On the premises. The electrons are independent and fixed in number. They couple linearly to one static, classical, dimensionless coordinate u with elastic energy c₀u²/2 per cell. Equilibrium is the minimum of the free energy F(u), fluctuations of u are excluded, and T_c is the temperature below which the minimum leaves u = 0. Energies are measured from the Fermi level, and densities of states include both spins. Further, k is Boltzmann's constant, f(E) = 1/[exp(E/kT) + 1], e = exp(1), γ is Euler's constant, and σ_x, σ_z are Pauli matrices.

On the smallest model. Take two bands, each with one orbital per cell and the saddle dispersion ε = Wxy, where the scaled wave-vector components x and y cover the range from −1 to 1 uniformly. Half of the states have ε > 0, and each holds two spins. The number of states per band between 0 and E is therefore the area of the unit square with xy < s = E/W, namely s + s ln(1/s). Differentiation gives

N(E) = N₀ ln(W/|E|) for |E| < W, with N₀ = 1/W,   (1)

and zero outside. A uniform (q = 0) distortion raises one band by δ = gu ≥ 0 and lowers the other equally, so that each wave vector carries the 2 × 2 Hamiltonian

H = ε·1 + δσ_z.   (2)

With two electrons per cell the Fermi level lies on the singularity. It stays fixed for all u and T because N is even: the raised band loses as many electrons as the lowered band gains.

On the force. The Hellmann–Feynman theorem gives dF/du = c₀u − g(n₋ − n₊), where n₋ and n₊ are the populations of the lowered and the raised band. The population of a band lowered by E grows with E at the rate

N_T(E) = ∫ N(E′) [−f′(E′ − E)] dE′,

which is even in E. Hence n₋ − n₊ = 2∫₀^δ N_T dE, and a stationary point with u ≠ 0 obeys

1/λ = [1/(N₀δ)] ∫₀^δ N_T(E) dE, with λ = 2g²N₀/c₀.   (3)

The curvature of F at u = 0 is c₀ − 2g²N_eff, where N_eff = N_T(0) and the factor 2 counts the bands. A discrete level at E, holding two spins, would contribute −2f′(E) to N_eff, which grows as 1/T for E = 0 and otherwise vanishes as T → 0. No finite set of levels yields ln T, so the model needs its continuum.

On the thermal average of a logarithm. Since ln(W/|E|) is the integral of dε/ε from |E| to W, the density (1) is a stack of boxes of half-width ε and height N₀dε/ε. Thermal smearing turns a box of unit height into f(E − ε) − f(E + ε), so that

N_T(E) = N₀ ∫₀^W (dε/ε) sinh(ε/kT)/[cosh(ε/kT) + cosh(E/kT)].   (4)

At E = 0 the quotient equals tanh(ε/2kT). For large X the standard integral ∫₀^X tanh(v/2) dv/v approaches ln(AX), with A = 2e^γ/π = 1.13. Thus

N_eff = N₀ ∫₀^W tanh(ε/2kT) dε/ε = N₀[ln(AW/kT) + r].   (5)

The remainder r is the integral of 2/[v(e^v + 1)] from v = W/kT to infinity, and so 0 < r < 2(kT/W) exp(−W/kT).

On the instability at every coupling. By (5), N_eff rises monotonically from zero to infinity as T falls. The curvature therefore changes sign at one temperature for every λ > 0, however stiff the lattice. For kT_c ≪ W the bound on r gives

kT_c = AW exp(−1/λ) = AW exp[−c₀/(2g²N₀)].   (6)

The integrand of (4) falls as |E| grows, so the right side of (3) falls with δ. There is thus no distorted solution above T_c, and below T_c there is one with δ > 0, which grows continuously from zero.

The filling is part of the premise. If the Fermi level lies a distance μ from the singularity, its shift is even in u and drops out of the curvature, which at T = 0 is c₀ − 2g²N(μ). This is negative for |μ| < W exp(−1/λ) and positive beyond.

On zero temperature. Here N_T = N, and for δ ≤ W equation (3) reads 1/λ = ln(W/δ) + 1. For all λ ≤ 1 the shift is therefore

δ₀ = eW exp(−1/λ).   (7)

Integrating the force gives F(u) − F(0) = N₀δ²[1/λ − 3/2 − ln(W/δ)], which equals −N₀δ₀²/2 at the minimum. The density of states at the Fermi level becomes 2N(δ₀) = 2N₀(1/λ − 1), so for λ < 1 the distorted crystal is still a metal. Dividing (7) by (6),

δ₀/kT_c = e/A = (π/2) exp(1 − γ) = 2.40.   (8)

If r is kept, the ratio is multiplied by exp(−r), with r taken at T_c.

On the Peierls reference. Take a half-filled chain with one orbital per site and hopping amplitudes alternating between t + Δ/2 and t − Δ/2. Here Δ = gu < 2t, and the chain has its own g and its own c₀ per site. The distortion has wave number 2k_F = π per site and mixes the plane waves of wave numbers θ and θ + π. With a suitable choice of phases,

H = −2t cos θ σ_z + Δ sin θ σ_x.   (9)

The eigenvalues are ±ξ, with ξ = √(4t² cos²θ + Δ² sin²θ), and the gap is 2Δ. The electronic free energy per site is −(4kT/π) ∫₀^(π/2) ln[2 cosh(ξ/2kT)] dθ. Adding the elastic energy and differentiating gives

1/λ = 2t ∫₀^(π/2) sin²θ tanh(ξ/2kT) dθ/ξ, with λ = g²/(πtc₀).   (10)

At Δ = 0 the substitution v = cos θ turns the right side into ∫₀¹ √(1 − v²) tanh(tv/kT) dv/v. Split the root into 1 and √(1 − v²) − 1. The first part is the integral in (5) with 2t in place of W. The second tends to ln 2 − 1 for kT ≪ t. Hence

kT_c = AW_P exp(−1/λ), with W_P = 4t/e.   (11)

At T = 0 the right side of (10) is [K(m) − ℰ(m)]/m, where K and ℰ are the complete elliptic integrals of the first and second kind with parameter m = 1 − (Δ/2t)². For Δ ≪ t they tend to ln(8t/Δ) and 1, which gives

Δ₀ = 2W_P exp(−1/λ), and Δ₀/kT_c = 2/A = π exp(−γ) = 1.76.   (12)

On the numbers. Assume a model with W = 1 eV, g = 1 eV and c₀ = 10 eV. Then λ = 0.2, T_c = 88.7 K and δ₀ = 18.3 meV, which corresponds to u = 0.0183. Give the chain t = eW/4 = 0.680 eV and the same λ, so that (6) and (11) coincide. The rows below solve (3) and (10) without weak-coupling expansion, for this coupling and two larger assumed ones.

Band Jahn-Teller model:
λ = 0.2: kT_c = 7.64 meV, δ₀ = 18.3 meV, ratio 2.397
λ = 0.5: kT_c = 154 meV, δ₀ = 368 meV, ratio 2.396
λ = 1.0: kT_c = 446 meV, δ₀ = 1000 meV, ratio 2.244

Peierls chain:
λ = 0.2: kT_c = 7.64 meV, Δ₀ = 13.5 meV, ratio 1.764
λ = 0.5: kT_c = 155 meV, Δ₀ = 286 meV, ratio 1.845
λ = 1.0: kT_c = 466 meV, Δ₀ = 971 meV, ratio 2.085

At the weakest coupling both ratios match (8) and (12) within one part in a thousand. At the larger couplings they move toward each other.

Solving (3) and (10) at every coupling from λ = 0.2 to 1.0, with W and t held fixed, gives the two ratios as the plotted curves through the tabulated values. The band Jahn-Teller ratio stays close to its limit 2.40 up to about λ = 0.5 and then falls, whereas the Peierls ratio leaves its limit 1.76 earlier and rises. The curves do not meet in this range.

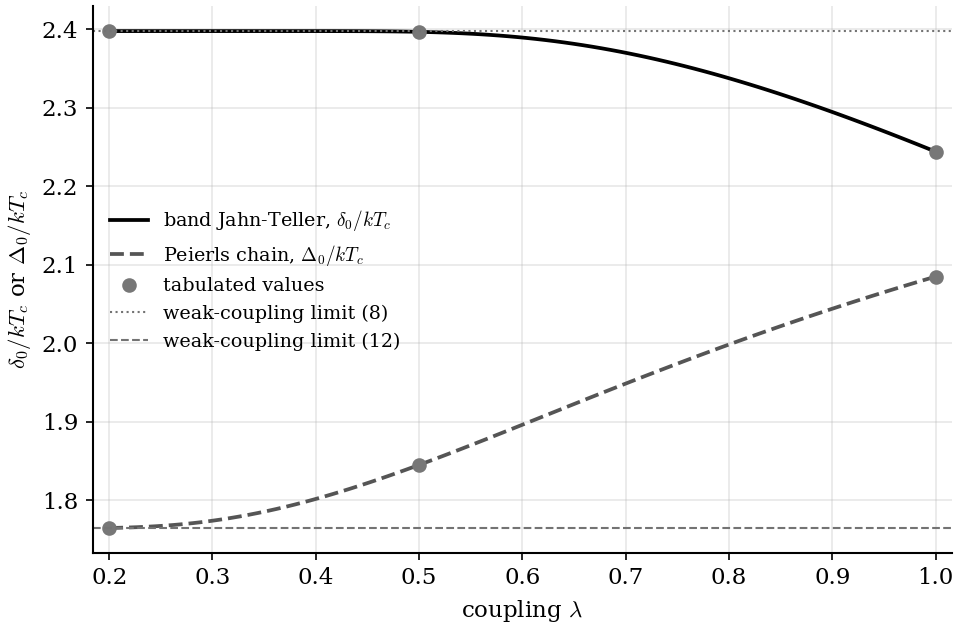

On the general statement. Equations (3) to (8) hold for any N₀. Add to (1) an even, bounded, integrable term that vanishes as E → 0. Its contributions to N_eff and to the mean in (3) vanish as kT and δ go to zero. Equations (6) to (8) therefore hold as λ → 0 for any such band, and W, N₀, g and c₀ cancel from the ratio.

On why the ratios differ. In (2) the distortion commutes with the band Hamiltonian, so levels shift rigidly and electrons change bands. In (9) it anticommutes, so levels repel. For a nested band with constant density of states on |ε| < W and constant mixing Δ, the counterpart of (10) is 1/λ = ∫₀^W tanh(ξ/2kT) dε/ξ, with ξ = √(ε² + Δ²). At Δ = 0 this is the integral in (5), so equal W and λ give equal T_c. At T = 0 it is arsinh(W/Δ₀), which tends to ln(2W/Δ₀), whereas the rigid shift gives ln(eW/δ₀). At equal T_c and weak coupling, therefore, δ₀/Δ₀ = e/2 = 1.36.